Dear colleague,

A groove forms where a grain boundary meets the surface of your annealed tungsten film, and its depth follows from five short problems.

Conventions: the original surface is $y=0$, with $y$ pointing out of the metal. The boundary is the plane $x=0$, normal to that surface, and the profile $y(x,t)$ is even in $x$, so I treat $x>0$. Energies and fluxes are per unit length along the boundary.

Premises: the surface energy $\gamma_s$ and surface diffusivity $D_s$ are constant and isotropic. Slopes are small, the film is free of stress, and the boundary is isolated. Atoms move by surface diffusion alone; none leave by evaporation, and none enter or leave through the boundary.

## Problem 1. The slope at the root

**Find the surface slope $m$ at the groove root from $\gamma_s$ and the boundary energy $\gamma_{gb}$.**

**Solution.** On each side, fix a surface point at horizontal distance $\ell$ from the root and height $a$ above it. For small $\ell$ the surface between them is straight to leading order. Lowering the root increases $a$ and shortens the boundary by the same amount, so the energy is

$$E(a)=2\gamma_s\sqrt{\ell^2+a^2}-\gamma_{gb}\,a+\text{const}.$$

The volume displaced is proportional to $\ell$, so its chemical-potential cost drops out as $\ell\to0$. Setting $dE/da=0$ gives

$$2\gamma_s\sin\theta=\gamma_{gb},\qquad \sin\theta=\frac{a}{\sqrt{\ell^2+a^2}},$$

where $\theta$ is the inclination of the surface at the root. The slope is $\tan\theta$, which equals $\sin\theta$ to first order. Hence

$$y_x(0^+,t)=m=\frac{\gamma_{gb}}{2\gamma_s}.$$

## Problem 2. The equation of motion

**Derive the equation for $y(x,t)$ and the second condition at the root.** Let $\Omega$ be the atomic volume and $\nu$ the number of mobile surface atoms per area.

**Solution.** To second order in the slope, the surface energy is $\gamma_s\int(1+y_x^2/2)\,dx$. For a change $\delta y$ that vanishes at the ends of the interval, integration by parts gives

$$\delta E=-\gamma_s\int y_{xx}\,\delta y\,dx .$$

One added atom brings the volume $\Omega$, so its chemical potential relative to a flat surface is

$$\mu=-\gamma_s\Omega\,y_{xx}.$$

A crest has $y_{xx}<0$ and therefore a raised $\mu$. The Nernst–Einstein relation gives the atom flux in the $+x$ direction,

$$J=-\frac{D_s\nu}{k_BT}\,\mu_x=\frac{D_s\nu\gamma_s\Omega}{k_BT}\,y_{xxx}.$$

Conservation of atoms requires $y_t=-\Omega J_x$, so

$$y_t=-B\,y_{xxxx},\qquad B=\frac{D_s\gamma_s\Omega^2\nu}{k_BT}.$$

The boundary supplies no atoms and the two sides are mirror images. Thus $J(0^+,t)=0$, which means $y_{xxx}(0^+,t)=0$.

## Problem 3. The depth of the root

**Solve for an initially flat surface, $y(x,0)=0$, that stays flat far away, and find $y(0,t)$.**

**Solution.** Define the cosine transform

$$Y(k,t)=\int_0^\infty y\cos kx\,dx .$$

Let $y$ and its first three derivatives vanish as $x\to\infty$. Four integrations by parts give

$$\int_0^\infty y_{xxxx}\cos kx\,dx=-y_{xxx}(0^+)+k^2y_x(0^+)+k^4Y .$$

With the two root conditions, the equation of motion becomes

$$Y_t=-Bk^4Y-Bmk^2 .$$

Since $Y(k,0)=0$, its solution is

$$Y=-\frac{m}{k^2}\left(1-e^{-Bk^4t}\right).$$

As $k\to0$, $Y\to0$. This limit is the area under the profile, so the metal removed from the groove lies in the raised parts of the surface.

The inverse transform is $y=(2/\pi)\int_0^\infty Y\cos kx\,dk$. At $x=0$, put $q=k(Bt)^{1/4}$:

$$y(0,t)=-\frac{2m}{\pi}(Bt)^{1/4}\int_0^\infty\frac{1-e^{-q^4}}{q^2}\,dq .$$

Integration by parts turns the integral into

$$\int_0^\infty4q^2e^{-q^4}dq=\Gamma(3/4).$$

The reflection formula gives $\Gamma(1/4)\Gamma(3/4)=\pi\sqrt2$, and $\Gamma(1/4)=4\Gamma(5/4)$. The depth $d=-y(0,t)$ is therefore

$$\boxed{d=c_0\,m\,(Bt)^{1/4},\qquad c_0=\frac{1}{\sqrt2\,\Gamma(5/4)}}$$

with $c_0$ = 0.780. This is Mullins' law. Doubling the depth takes 16 times the total annealing time.

## Problem 4. The ridge beside the groove

**Find the position of the first ridge and its height above the original surface.**

**Solution.** Write $y=m(Bt)^{1/4}Z(u)$ with $u=x/(Bt)^{1/4}$. The inverse transform gives

$$Z(u)=-\frac2\pi\int_0^\infty\frac{1-e^{-q^4}}{q^2}\cos qu\,dq .$$

Replace $\cos qu$ by $1-(1-\cos qu)$. The first part gives $-c_0$. In the second, use

$$\int_0^\infty\frac{1-\cos qu}{q^2}\,dq=u\int_0^\infty\frac{\sin v}{v}\,dv=\frac{\pi u}{2}.$$

The result is

$$Z(u)=-c_0+u-\frac2\pi S(u),\qquad S(u)=\int_0^\infty e^{-q^4}\,\frac{1-\cos qu}{q^2}\,dq .$$

Expanding the cosine and integrating term by term gives

$$S(u)=\sum_{n=0}^\infty\frac{(-1)^n u^{2n+2}}{(2n+2)!}\,\frac{\Gamma\!\left(\frac{2n+1}{4}\right)}{4}.$$

At a ridge $Z'(u)=0$, or $S'(u)=\pi/2$. Summing through $n=20$, I find a root at $u_r$ = 2.30, where $Z(u_r)$ = 0.194.

To show that this is the first ridge, use $\cos v\ge1-v^2/2$:

$$S''(u)=\int_0^\infty e^{-q^4}\cos qu\,dq\ \ge\ \Gamma(5/4)-\frac{u^2}{8}\Gamma(3/4).$$

The right side is positive for $u<\sqrt{8\Gamma(5/4)/\Gamma(3/4)}$ = 2.43, a range that contains $u_r$. There $Z''=-(2/\pi)S''<0$, so $Z'$ falls steadily from 1 at the root and crosses zero once. The crossing is a maximum.

The height from root to ridge is thus

$$d_r=\left[c_0+Z(u_r)\right]m(Bt)^{1/4},$$

with the bracket equal to 0.974.

How much of the height from root to ridge lies below the original surface? The plot shows the scaled profile $Z(u)$ for $x>0$, which is the same for all values of $m$ and $Bt$. It rises from −0.780 at the root to 0.194 at the ridge, so most of the height lies below the original surface.

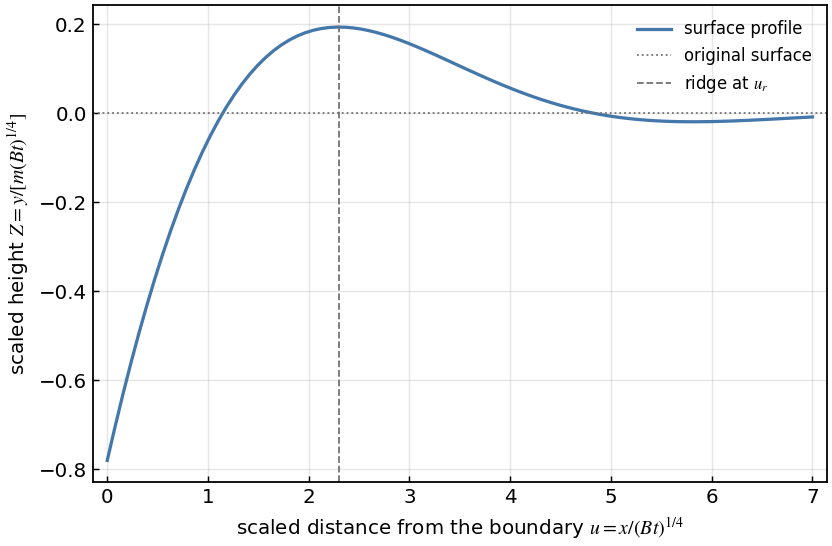

## Problem 5. The film at 1800 K

**Your film is annealed at 1800 K for 3600 s and is 100 nm thick. Find the groove depth, the ridge position and the time at which the root reaches the substrate.**

**Solution.** I use a model metal film in place of tungsten. All its material parameters are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| $\gamma_s$ | 2.5 J/m² |
| $\gamma_{gb}$ | 1 J/m² |
| $D_s$ at the annealing temperature | 10⁻¹² m²/s |
| $\Omega$ | 1.6 × 10⁻²⁹ m³ |
| $\nu$ | 10¹⁹ m⁻² |

Problem 1 gives $m$ = 0.200. Keeping the tangent in the force balance would give a slope of 0.204.

Problem 2 gives $B$ = 2.58 × 10⁻³¹ m⁴/s, and the length scale of the profile is $(Bt)^{1/4}$ = 174 nm. The remaining results follow from Problems 3 and 4:

- The root lies $d$ = 27.2 nm below the original surface.
- The ridges stand 401 nm to either side of the boundary.
- The height from root to ridge is $d_r$ = 34.0 nm.

The film thickness $h_f$ does not enter the surface equation, so under the same premises the law holds until the root meets the substrate. Setting $d=h_f$ gives

$$t_f=\frac1B\left(\frac{\sqrt2\,\Gamma(5/4)\,h_f}{m}\right)^4,$$

or 6.55 × 10⁵ s from the start of the anneal.

If you determine $B$ from a measured profile, first establish which height you have. For a depth below the original surface, the law inverts to

$$B=\frac1t\left(\frac{d}{c_0m}\right)^4 .$$

Inserting the root-to-ridge height $d_r$ in place of $d$ would multiply the inferred $B$ by $(d_r/d)^4$ = 2.43. For that height, replace $c_0$ by $c_0+Z(u_r)$.